\section*{Area scaling of cycling breakdown by defect percolation}

\subsection*{1. Premises and conventions}

I divide a ferroelectric film of thickness $t$ and electrode area $A$ into straight columns that run from one electrode to the other. Each column has cross-section $a_0$ and consists of $k$ stacked sites of height $d$, so that
\begin{equation}
t = k\,d , \qquad M = \frac{A}{a_0},
\label{eq:geometry}
\end{equation}
where $M$ is the number of columns. Both $k$ and $M$ are whole numbers, at least 1. The count $N$ of full bipolar cycles is a pure number, which I treat as a continuous variable. Logarithms are natural. $F(N)$ is the probability that the film has broken down by cycle count $N$.

I use four premises.

\begin{enumerate}
\item Every site is intact at $N=0$, and a site that has become defective stays defective.
\item After $N$ cycles each site is defective with probability
\begin{equation}
\lambda(N) = \left(\frac{N}{N_0}\right)^{\alpha}, \qquad 0\le N\le N_0,\quad \alpha>0 .
\label{eq:site}
\end{equation}
The cycling waveform, its amplitude and the temperature are fixed, and $\alpha$ and $N_0$ are the same for all areas that I compare.
\item The sites become defective independently of one another.
\item The film breaks down as soon as all $k$ sites of at least one column are defective. A path that steps sideways from one column to another does not short the film.
\end{enumerate}

The scale $N_0$ is the count at which \eqref{eq:site} reaches one. It is a parameter of a single site, and the lifetime of a film has to be derived from it.

\subsection*{2. From one site to one column}

By premise 1, a column is complete at count $N$ if and only if each of its sites became defective at or before $N$. By premise 3 the probabilities of these $k$ events multiply. The probability $p$ that a given column is complete is therefore
\begin{equation}
p(N) = \lambda(N)^k = \left(\frac{N}{N_0}\right)^{\alpha k}.
\label{eq:column}
\end{equation}
I abbreviate the exponent as
\begin{equation}
\beta = \alpha k .
\label{eq:beta}
\end{equation}

\subsection*{3. From one column to the film}

The film survives to count $N$ if and only if none of its $M$ columns is complete. Different columns share no site, so premise 3 makes their completions independent. Each column is incomplete with probability $1-p$, and hence
\begin{equation}
1-F(N) = \left[1-p(N)\right]^M ,
\qquad
F(N) = 1-\left[1-\left(\frac{N}{N_0}\right)^{\beta}\right]^{A/a_0}.
\label{eq:exact}
\end{equation}
No approximation has entered so far. $F$ rises from 0 at $N=0$ to 1 at $N=N_0$.

I check the counting on the smallest film that has both a stack and a choice of columns: $k=2$ and $M=2$, four sites in all. With two defective sites, 2 arrangements complete a column. With three defective sites, all 4 arrangements do, and with four defective sites the single arrangement does. Adding their probabilities gives
\begin{equation}
\begin{aligned}
F &= 2\lambda^2(1-\lambda)^2+4\lambda^3(1-\lambda)+\lambda^4 \\
  &= 2\lambda^2-4\lambda^3+2\lambda^4+4\lambda^3-4\lambda^4+\lambda^4 \\
  &= 2\lambda^2-\lambda^4 = 1-(1-\lambda^2)^2 ,
\end{aligned}
\label{eq:small}
\end{equation}
which is \eqref{eq:exact} for this film.

Equation \eqref{eq:exact} already contains an area law. For two areas $A_1$ and $A_2$ at the same $N$, the factor $1-p$ is the same, and only the power differs:
\begin{equation}
1-F(N;A_2) = \left[1-F(N;A_1)\right]^{A_2/A_1}.
\label{eq:multiply}
\end{equation}
The survival probability of the larger film is a power of that of the smaller one.

\subsection*{4. The exponential form and its error}

I now replace $(1-p)^M$ by $e^{-Mp}$ and bound the difference. The inequality $e^{-p}\ge 1-p$ gives the upper bound
\begin{equation}
(1-p)^M \le e^{-Mp}.
\label{eq:upper}
\end{equation}
For the lower bound I use $e^{p}\ge 1+p$. For $0\le p\le 1$ it follows that
\begin{equation}
1-p = e^{-p}\,e^{p}(1-p) \ge e^{-p}(1+p)(1-p) = e^{-p}(1-p^2).
\label{eq:lowerstep}
\end{equation}
Both sides are non-negative, so I may raise them to the power $M$. Bernoulli's inequality, $(1-p^2)^M\ge 1-Mp^2$ for whole $M\ge1$ and $p^2\le1$, then yields
\begin{equation}
(1-p)^M \ge e^{-Mp}\left(1-Mp^2\right).
\label{eq:lower}
\end{equation}
Let
\begin{equation}
F_{\mathrm W}(N) = 1-e^{-Mp(N)}
= 1-\exp\left[-\frac{A}{a_0}\left(\frac{N}{N_0}\right)^{\alpha k}\right].
\label{eq:weibull}
\end{equation}
Since $F-F_{\mathrm W}=e^{-Mp}-(1-p)^M$, the two bounds combine to
\begin{equation}
0\le F-F_{\mathrm W}\le Mp^2e^{-Mp}=\frac{x^2e^{-x}}{M},
\qquad x=Mp .
\label{eq:difference}
\end{equation}
The derivative of $x^2e^{-x}$ is $x(2-x)e^{-x}$. It is positive for $0<x<2$ and negative for $x>2$, so the maximum lies at $x=2$ and equals $4e^{-2}$. Therefore
\begin{equation}
0\le F(N)-F_{\mathrm W}(N)\le \frac{4}{e^2M}
\qquad\text{for } 0\le N\le N_0 .
\label{eq:uniform}
\end{equation}
The absolute error vanishes as $1/M$ or faster when the electrode covers many columns.

For small failure probabilities I also need the relative error. I divide \eqref{eq:difference} by $F_{\mathrm W}=1-e^{-Mp}$ and use $e^{Mp}-1\ge Mp$. For $p>0$,
\begin{equation}
\frac{F-F_{\mathrm W}}{F_{\mathrm W}}
\le \frac{Mp^2}{e^{Mp}-1}\le p .
\label{eq:relative}
\end{equation}
A sufficient condition for a small relative error is thus $p=\lambda^k\ll1$. It concerns the complete column. The site probability $\lambda$ itself may be much larger than $p$ when $k>1$.

\subsection*{5. Characteristic cycle count}

Equation \eqref{eq:weibull} is a Weibull distribution in $N$ with shape parameter $\beta=\alpha k$, used on $0\le N\le N_0$. I define $N_{63}$ by $F_{\mathrm W}(N_{63})=1-e^{-1}$. The exponent in \eqref{eq:weibull} must then equal $-1$:
\begin{equation}
\frac{A}{a_0}\left(\frac{N_{63}}{N_0}\right)^{\alpha k}=1 .
\label{eq:condition}
\end{equation}
I divide by $A/a_0$ and take the positive root of order $\alpha k$:
\begin{equation}
\boxed{\,N_{63}=N_0\left(\frac{a_0}{A}\right)^{1/(\alpha k)}\,}
\label{eq:n63}
\end{equation}
Because $A\ge a_0$, this count satisfies $N_{63}\le N_0$ and lies inside the range of \eqref{eq:site}. With it, \eqref{eq:weibull} becomes
\begin{equation}
F_{\mathrm W}(N)=1-\exp\left[-\left(\frac{N}{N_{63}}\right)^{\beta}\right].
\label{eq:reduced}
\end{equation}

For a general failure fraction $q$ with $0<q<1$, I set $F_{\mathrm W}(N_q)=q$ and solve:
\begin{equation}
N_q=N_{63}\left[-\ln(1-q)\right]^{1/\beta}
= N_0\,y^{1/\beta},
\qquad y=\frac{-\ln(1-q)}{M}.
\label{eq:quantile}
\end{equation}
This count lies in the range of \eqref{eq:site} if $y\le1$.

The same fraction in the full distribution \eqref{eq:exact} requires $(1-p)^M=1-q=e^{-My}$, that is $p=1-e^{-y}$. The corresponding count $\tilde N_q$ and its ratio to $N_q$ are
\begin{equation}
\tilde N_q=N_0\left(1-e^{-y}\right)^{1/\beta},
\qquad
\frac{\tilde N_q}{N_q}=\left(\frac{1-e^{-y}}{y}\right)^{1/\beta}.
\label{eq:exactquantile}
\end{equation}
To bound the ratio I integrate $1-s\le e^{-s}\le1$ over $s$ from 0 to $y$, which gives $y-y^2/2\le1-e^{-y}\le y$. For $0<y\le1$,
\begin{equation}
\left(1-\frac y2\right)^{1/\beta}\le\frac{\tilde N_q}{N_q}\le1 .
\label{eq:quantilebound}
\end{equation}
At $q=1-e^{-1}$ one has $y=1/M$. The count \eqref{eq:n63} therefore approaches the corresponding count of the full distribution from above as $M$ grows.

\subsection*{6. Comparing two areas}

I write \eqref{eq:n63} for $A_1$ and for $A_2$ and divide. The site scale $N_0$ and the column area $a_0$ cancel:
\begin{equation}
\frac{N_{63}(A_2)}{N_{63}(A_1)}
=\left(\frac{A_1}{A_2}\right)^{1/\beta}.
\label{eq:arearatio}
\end{equation}
By \eqref{eq:quantile}, the same ratio holds for $N_q$ at any fixed $q$ for which both counts lie within the range of \eqref{eq:site}. The larger area has the smaller cycle count.

Taking logarithms twice in \eqref{eq:weibull} displays the scaling as a set of straight lines:
\begin{equation}
\ln\left[-\ln(1-F_{\mathrm W})\right]
=\beta\ln N-\beta\ln N_0+\ln\frac{A}{a_0}.
\label{eq:weibit}
\end{equation}
Against $\ln N$, every area gives the slope $\beta$. Changing the area from $A_1$ to $A_2$ raises the line by $\ln(A_2/A_1)$ and shifts it along the $\ln N$ axis by $-\ln(A_2/A_1)/\beta$. The slope thus follows from two characteristic counts, without using the shape of either distribution:
\begin{equation}
\beta=\frac{\ln(A_2/A_1)}{\ln\left[N_{63}(A_1)/N_{63}(A_2)\right]} .
\label{eq:slope}
\end{equation}
If the slope from \eqref{eq:weibit} and the value from \eqref{eq:slope} differ for the true distributions at large $M$, at least one premise is violated.

The distribution does not reveal all the model parameters. In \eqref{eq:weibull}, $\alpha$ and $k$ occur as the product $\beta$, and $a_0$ and $N_0$ occur as the combination $a_0N_0^{\beta}$. Parameter sets that share $\beta$ and $a_0N_0^{\beta}$ predict the same $F_{\mathrm W}$ at every area, within the common range of their site laws. To find $k$ itself I need a further premise, such as a site height $d$ in \eqref{eq:geometry}.

\subsection*{7. Defects present at the characteristic count}

Inserting \eqref{eq:n63} into \eqref{eq:site} gives the site probability at $N_{63}$:
\begin{equation}
\lambda_{63}=\left(\frac{a_0}{A}\right)^{1/k},
\qquad
\lambda_{63}^k=\frac{a_0}{A}.
\label{eq:lambda63}
\end{equation}
The exponent $\alpha$ has dropped out: it sets how fast defects accumulate, while geometry sets the defect fraction at this point. The film has $kM$ sites, so the expected number of defective sites, with no condition imposed on survival, is
\begin{equation}
n_{63}=kM\lambda_{63}=k\,M^{1-1/k}.
\label{eq:number}
\end{equation}
The expected number of complete columns at the same count is $M\lambda_{63}^k=1$. For $k>1$ and $M>1$, the expected number of defective sites exceeds the $k$ sites needed for one column.

\subsection*{8. Thickness and the strength of the area effect}

I compare films with $k$ and $k+1$ sites per column at the same $A$, $a_0$, $d$, $\alpha$ and $N_0$. Equation \eqref{eq:n63} gives
\begin{equation}
\frac{N_{63}(k+1)}{N_{63}(k)}
=M^{\frac{1}{\alpha k}-\frac{1}{\alpha(k+1)}}
=M^{\frac{1}{\alpha k(k+1)}} .
\label{eq:thickness}
\end{equation}
For $M>1$ the ratio exceeds one. Under the stated constancy of the site law, an additional site per column raises the characteristic count. It also raises $\beta$ by $\alpha$, and by \eqref{eq:arearatio} it weakens the dependence on area.

\subsection*{9. Numerical illustration: a 5 nm film}

I take a model of a ZrO$_2$-rich ferroelectric film with thickness 5 nm. The assumed site height is 1 nm and the assumed column area is 1 nm$^2$. For the site law I assume $\alpha$ = 0.5 and $N_0$ = 10¹² cycles. Then $k$ = 5 and $\beta$ = 2.5.

I compare a square memory cell of side 100 nm with a square test capacitor of side 1000 nm. Equations \eqref{eq:geometry}, \eqref{eq:n63} and \eqref{eq:lambda63} give:

\begin{center}
\begin{tabular}{lll}
Quantity & Cell & Test capacitor \\
\hline
Columns $M$ & 10000 & 1.00 × 10⁶ \\
$N_{63}$ (cycles) & 2.51 × 10¹⁰ & 3.98 × 10⁹ \\
Site probability $\lambda_{63}$ & 0.158 & 0.0631 \\
Column probability $\lambda_{63}^k$ & 1.00 × 10⁻⁴ & 1.00 × 10⁻⁶
\end{tabular}
\end{center}

The area ratio is 100, and by \eqref{eq:arearatio} the cell's characteristic count is larger than the test capacitor's by the factor 6.31. In the cell, the expected number of defective sites at $N_{63}$ is 7920 according to \eqref{eq:number}.

Electrode area $A$ is varied in the plot of $N_{63}$ from \eqref{eq:n63} for films with $k=3$, 5 and 8 sites per column, at fixed $d$ = 1 nm, $a_0$ = 1 nm$^2$, $\alpha$ = 0.5 and $N_0$ = 10¹² cycles. All three lines start from $N_0$ at $A=a_0$ and fall as the area grows. The line is flatter for a thicker film, so the cell and the test capacitor differ less in their characteristic counts.

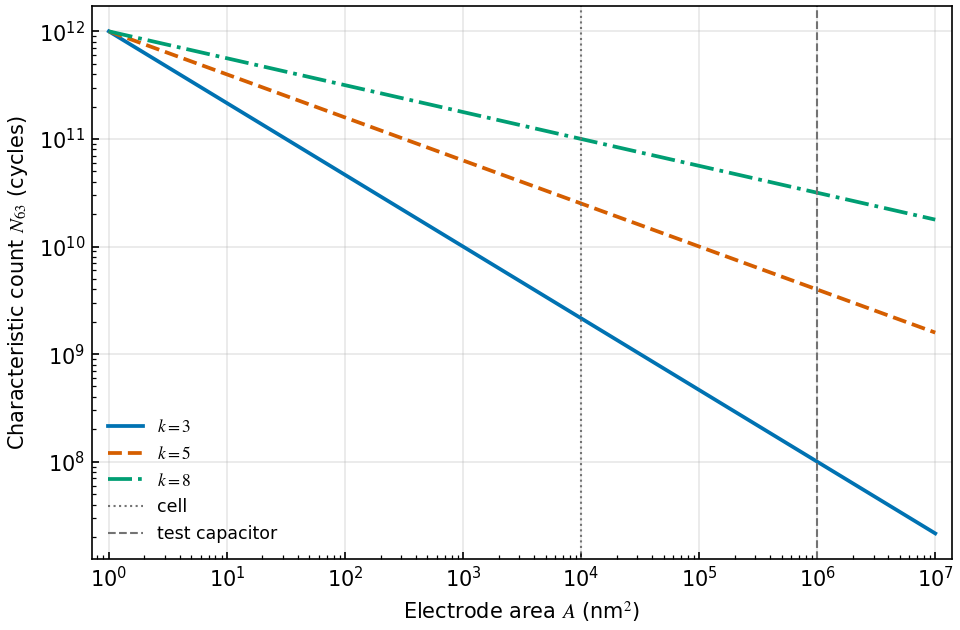

The error bounds can be evaluated for the cell. By \eqref{eq:uniform}, $F_{\mathrm W}$ differs from $F$ by at most 5.4 × 10⁻⁵. By \eqref{eq:exactquantile}, the count at which the full distribution reaches $1-e^{-1}$ is lower than $N_{63}$ by the fraction 2.0 × 10⁻⁵.

Finally, I ask when a fraction $q$ = 10⁻⁶ of such cells has broken down. Equation \eqref{eq:quantile} gives
\begin{equation}
N_q=N_{63}\left[-\ln(1-q)\right]^{1/\beta},
\label{eq:final}
\end{equation}
which is 1.00 × 10⁸ cycles for the model cell, compared with its characteristic count of 2.51 × 10¹⁰ cycles.